Electronegativity set by attachment and ion recombination: response of a plasma of 5 percent NF₃ in Ar

Premises

The plasma of a remote source for chamber cleaning is modelled as a uniform, steady, quasineutral volume. It holds electrons of density n_e, one singly charged positive ion of density n₊, and F⁻ of density n₋, so that n₊ = n_e + n₋. In the model F⁻ is made by attachment to intact feed molecules of density n_A,

e + NF₃ → NF₂ + F⁻,

at the rate k_a n_A n_e per unit volume. It is removed by ion–ion recombination at the rate k_r n₊ n₋ and has no other loss: there is no detachment, and no F⁻ leaves to the walls or with the flow. The coefficients k_a and k_r do not depend on the densities. One charged-particle density is prescribed, and it is n_e unless stated otherwise. These premises set the range of validity.

Result

The electronegativity a = n₋/n_e obeys

a(1 + a) = K, with K = n_c/n_e and n_c = k_a n_A/k_r.  (1)

Its physical root is

a = √(K + 1/4) − 1/2.  (2)

In a strongly electronegative plasma (K ≫ 1), a approaches √K and varies as n_e^(−1/2) at fixed n_c. In a weakly electronegative plasma (K ≪ 1), a approaches K and varies as 1/n_e. At any K the positive-ion density is

n₊ = n_c/a.  (3)

The response to small changes is governed by one exponent,

s = d ln a/d ln K = (1 + a)/(1 + 2a),  (4)

which falls from 1 in the weak limit to 1/2 in the strong limit. In terms of it,

d ln a = s (d ln n_c − d ln n_e),
d ln n₋ = s d ln n_c + (1 − s) d ln n_e,
d ln n₊ = (1 − s) d ln n_c + s d ln n_e.  (5)

Let a finite change multiply K by λ ≠ 1, and let a prime mark values after the change. With s taken before the change,

a′/a lies between √λ and λ, and a′/a < λ^s.  (6)

The proofs follow the worked question.

Question

A feed with an NF₃ mole fraction x = 5 percent in Ar enters the source at a pressure p = 100 Pa and a gas temperature T = 600 K. By the ideal gas law, the NF₃ density without consumption would be

n₀ = xp/(k_B T) = 6.04 × 10¹⁴ cm⁻³,

where k_B is the Boltzmann constant. Intact molecules are supplied at the rate n₀/τ and flow out at the rate n_A/τ, where τ is the residence time. Electrons destroy them at the rate k_d n_e n_A, which includes attachment, and they do not re-form. The balance n₀/τ = n_A/τ + k_d n_e n_A gives the surviving fraction

φ = n_A/n₀ = 1/(1 + k_d τ n_e).  (7)

The assumed parameters are k_a = 10⁻⁹ cm³/s, k_r = 10⁻⁷ cm³/s, k_d = 2 × 10⁻⁹ cm³/s and τ = 10 ms. The three coefficients are taken to be independent of gas temperature, pressure and composition. All numerical results below belong to this model.

Two electron densities define a strongly electronegative state S and a weakly electronegative state W.

Quantity | State S | State W
n_e (cm⁻³) | 2 × 10¹⁰ | 2 × 10¹²
φ | 0.714 | 0.0244
n_A (cm⁻³) | 4.31 × 10¹⁴ | 1.47 × 10¹³
n_c (cm⁻³) | 4.31 × 10¹² | 1.47 × 10¹¹
K | 216 | 0.0736
a | 14.2 | 0.0689
s | 0.517 | 0.939
n₋ (cm⁻³) | 2.84 × 10¹¹ | 1.38 × 10¹¹
n₊ (cm⁻³) | 3.04 × 10¹¹ | 2.14 × 10¹²

Starting from each state, in which direction and by what factor do a, n₋ and n₊ move under each of the following changes?

1. The electron density is doubled.
2. The NF₃ fraction is doubled at fixed n_e.
3. The gas is heated to 900 K at fixed p and n_e.
4. The recombination coefficient is tripled at fixed n_e.
5. The pressure is doubled at a fixed ratio of n_e to the gas density.
6. The NF₃ fraction is doubled at fixed n₊.
7. The electron density is doubled at fixed residence time.

In changes 1 to 6 the product τ n_e, and with it φ, is held at its starting value, so τ is adjusted whenever n_e moves. In change 7 the surviving fraction responds according to (7).

Answer by reasoning

Each change acts on a through its factor λ. The electronegativity rises if λ > 1 and falls if λ < 1. In state S the exponent s is near 1/2, so a changes by about √λ. In state W it is near 1, so a changes by about λ.

Change 1. Here n_c is fixed and λ = 1/2, so a falls. In S the two ion densities nearly balance each other, and the loss rate is nearly k_r n₋². Doubling the source therefore raises both ion densities by about √2, and a changes by about 1/√2. In W the positive ions are balanced mainly by electrons. Doubling n_e then doubles the source and nearly doubles the density of recombination partners. The F⁻ density stays near n_c, n₊ nearly doubles, and a is about halved.

Change 2. Doubling x doubles n_A and n_c, so λ = 2. Since n_e is fixed, a and n₋ rise by the same factor, about √2 in S and about 2 in W. The positive-ion density follows n₋ in S and rises by about √2. In W it stays near n_e.

Change 3. At fixed pressure the gas density varies as 1/T, so λ = T/T′ = 0.667. Both a and n₋ fall, by a factor of about 0.816 in S and about 0.667 in W. The positive-ion density falls by the same absolute amount as n₋.

Change 4. Faster recombination lowers n_c, with λ = 1/3. Both a and n₋ fall, by a factor of about 1/√3 in S and about 1/3 in W. Again n₊ loses the same absolute amount as n₋.

Change 5. Both n_c and n_e double, so λ = 1 and a does not move in either state. Both ion densities double. Attachment and recombination are each two-body processes, so both rates grow fourfold and remain in balance.

Change 6. By (3), a = n_c/n₊. With n₊ fixed, a doubles in both states. The electron density n_e = n₊/(1 + a) is multiplied by (1 + a)/(1 + 2a), which is the starting value of s. It is thus about halved in S and stays near its starting value in W. It follows that n₋ is multiplied by 2s and that λ = 2/s.

Change 7. The added electrons also consume feed. By (7), doubling n_e turns φ into φ/(2 − φ), so

λ = 1/[2(2 − φ)].

This is below 1/2, and a falls further than in change 1. The predicted factor is about √λ = 0.624 in S and about λ = 0.253 in W. The factor for n₋ = a n_e is twice as large: about 1.25 in S, a rise, and about 0.506 in W, a fall.

Answer by calculation

Equation (2), evaluated at λK, gives a′. The ion densities follow from

n₋′/n₋ = (a′/a)(n_e′/n_e),
n₊′/n₊ = [(1 + a′)/(1 + a)](n_e′/n_e).

The tables also list λ^s, the estimate of a′/a obtained by keeping the exponent at its starting value.

State S

Change | λ | λ^s | a′/a | n₋′/n₋ | n₊′/n₊
1 | 1/2 | 0.699 | 0.697 | 1.394 | 1.434
2 | 2 | 1.431 | 1.428 | 1.428 | 1.400
3 | 0.667 | 0.811 | 0.810 | 0.810 | 0.823
4 | 1/3 | 0.567 | 0.563 | 0.563 | 0.592
5 | 1 | 1 | 1 | 2 | 2
6 | 3.868 | 2.013 | 2 | 1.034 | 1
7 | 0.389 | 0.614 | 0.611 | 1.222 | 1.273

State W

Change | λ | λ^s | a′/a | n₋′/n₋ | n₊′/n₊
1 | 1/2 | 0.521 | 0.516 | 1.032 | 1.938
2 | 2 | 1.918 | 1.891 | 1.891 | 1.057
3 | 0.667 | 0.683 | 0.681 | 0.681 | 0.979
4 | 1/3 | 0.356 | 0.348 | 0.348 | 0.958
5 | 1 | 1 | 1 | 2 | 2
6 | 2.129 | 2.034 | 2 | 1.879 | 1
7 | 0.253 | 0.275 | 0.266 | 0.531 | 1.905

The calculated signs are those predicted, and each ratio a′/a with λ ≠ 1 satisfies (6). The largest excess of λ^s over the calculated ratio is 0.63 percent in S and 3.5 percent in W.

Three consequences follow from the tables. First, a fall in a does not fix the sign of the change in n₋: changes 1 and 4 both lower a, but the first raises n₋ and the second lowers it. Second, the response to the feed depends on which density is held. In S, doubling the NF₃ fraction multiplies a by 1.43 at fixed n_e and by 2 at fixed n₊. Third, consumption of the feed can reverse a response. In W, doubling n_e multiplies n₋ by 1.03 at fixed n_A and by 0.531 at fixed residence time.

Proof of (1) to (3)

At prescribed n_e and n_A, the premises give

dn₋/dt = k_a n_A n_e − k_r (n_e + n₋) n₋.

The right side is positive at n₋ = 0 and decreases without bound as n₋ grows. It therefore has one positive zero, and n₋ moves toward that zero from either side. In this steady state

k_a n_A n_e = k_r n₊ n₋.

Insert n₋ = a n_e and n₊ = (1 + a) n_e, and divide by k_r n_e². The result is (1). The two roots of this quadratic have the product −K, so one is positive, and that root is (2). Dividing the steady balance by k_r n_e instead gives n_c = a n₊, which is (3).

For the strong limit, write (1) as (a + 1/2)² = K + 1/4. Together with a² < K this gives √K − 1/2 < a < √K, so a/√K → 1 as K → ∞. For the weak limit, write (1) as a = K − a². Then a < K, and hence K − K² < a < K, so a/K → 1 as K → 0. Since K = n_c/n_e, these are the two power laws in n_e.

Proof of (4) to (6)

The logarithm of (1) is ln a + ln(1 + a) = ln K. Its differential is

[1 + a/(1 + a)] d ln a = d ln K,

which gives (4). With d ln K = d ln n_c − d ln n_e, this is also the first line of (5). The second line follows from ln n₋ = ln a + ln n_e, and the third from ln n₊ = ln n_c − ln a.

In the form s = 1/2 + 1/[2(1 + 2a)], the exponent is seen to lie between 1/2 and 1 and to decrease as a, and therefore K, increases. Integration of (4) from K to λK gives

ln(a′/a) = σ ln λ,

where σ is the mean of the exponent over that interval of ln K. Since 1/2 < σ < 1, the ratio a′/a lies between √λ and λ. For λ > 1 the mean σ is below the starting value s, and ln λ is positive. For λ < 1 the mean is above s, and ln λ is negative. In both cases σ ln λ < s ln λ, which completes (6).

Proof of the sign reversal in change 7

At fixed τ and n₀, the density n_c is proportional to φ, and (7) gives d ln φ/d ln n_e = −(1 − φ). Inserting this in (5) yields

d ln a/d ln n_e = −s(2 − φ),
d ln n₋/d ln n_e = 1 − s(2 − φ) = [φ(1 + a) − 1]/(1 + 2a).  (8)

The slope of n₋ is 0.335 in S and −0.856 in W. Both φ and a decrease as n_e rises, and the product φ(1 + a) falls from arbitrarily large values toward zero. The slope therefore changes sign once, and n₋ has a single maximum, at φ(1 + a) = 1.

To locate it, put u = k_d τ n_e, so that φ = 1/(1 + u). The condition for the maximum becomes a = u. Equation (1) becomes

a(1 + a) = G/[u(1 + u)], with G = k_a k_d τ n₀/k_r.

At the maximum, therefore, u(1 + u) = √G, and

u = [√(1 + 4√G) − 1]/2, n_e = u/(k_d τ), n₋ = u²/(k_d τ).

For the model, G = 121 and u = a = 2.85. The F⁻ density peaks at 4.07 × 10¹¹ cm⁻³ when n_e = 1.43 × 10¹¹ cm⁻³. State S lies below this electron density both before and after the doubling, and state W lies above it. Change 7 thus raises the F⁻ density in S and lowers it in W.

The plot below shows n₋ against n_e at fixed n₀ and τ = 10 ms, as in change 7, together with the two curves for n_A held at its value in S or in W, as in change 1. At fixed n_A the F⁻ density rises throughout and levels off toward n_c, whereas at fixed residence time consumption of the feed turns it down beyond n_e = 1.43 × 10¹¹ cm⁻³. The two curves that cross at S both rise there, while the two that cross at W have slopes of opposite sign.

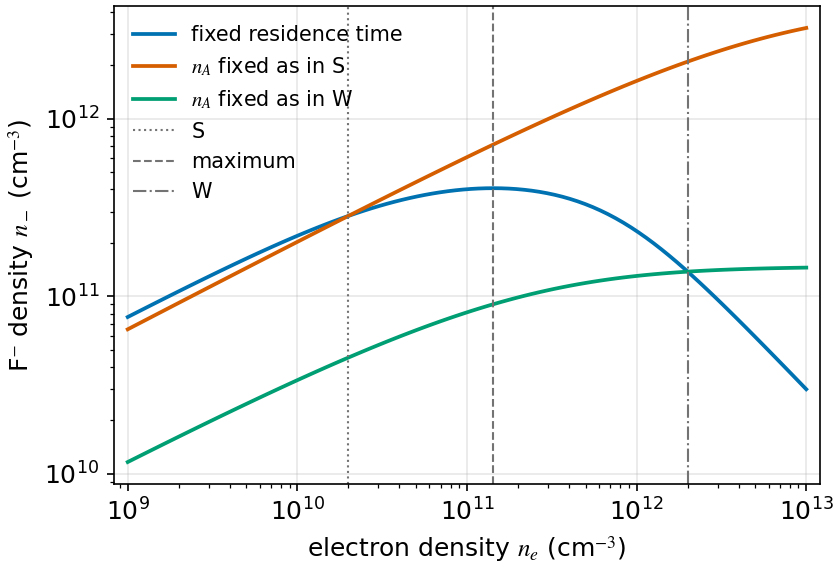

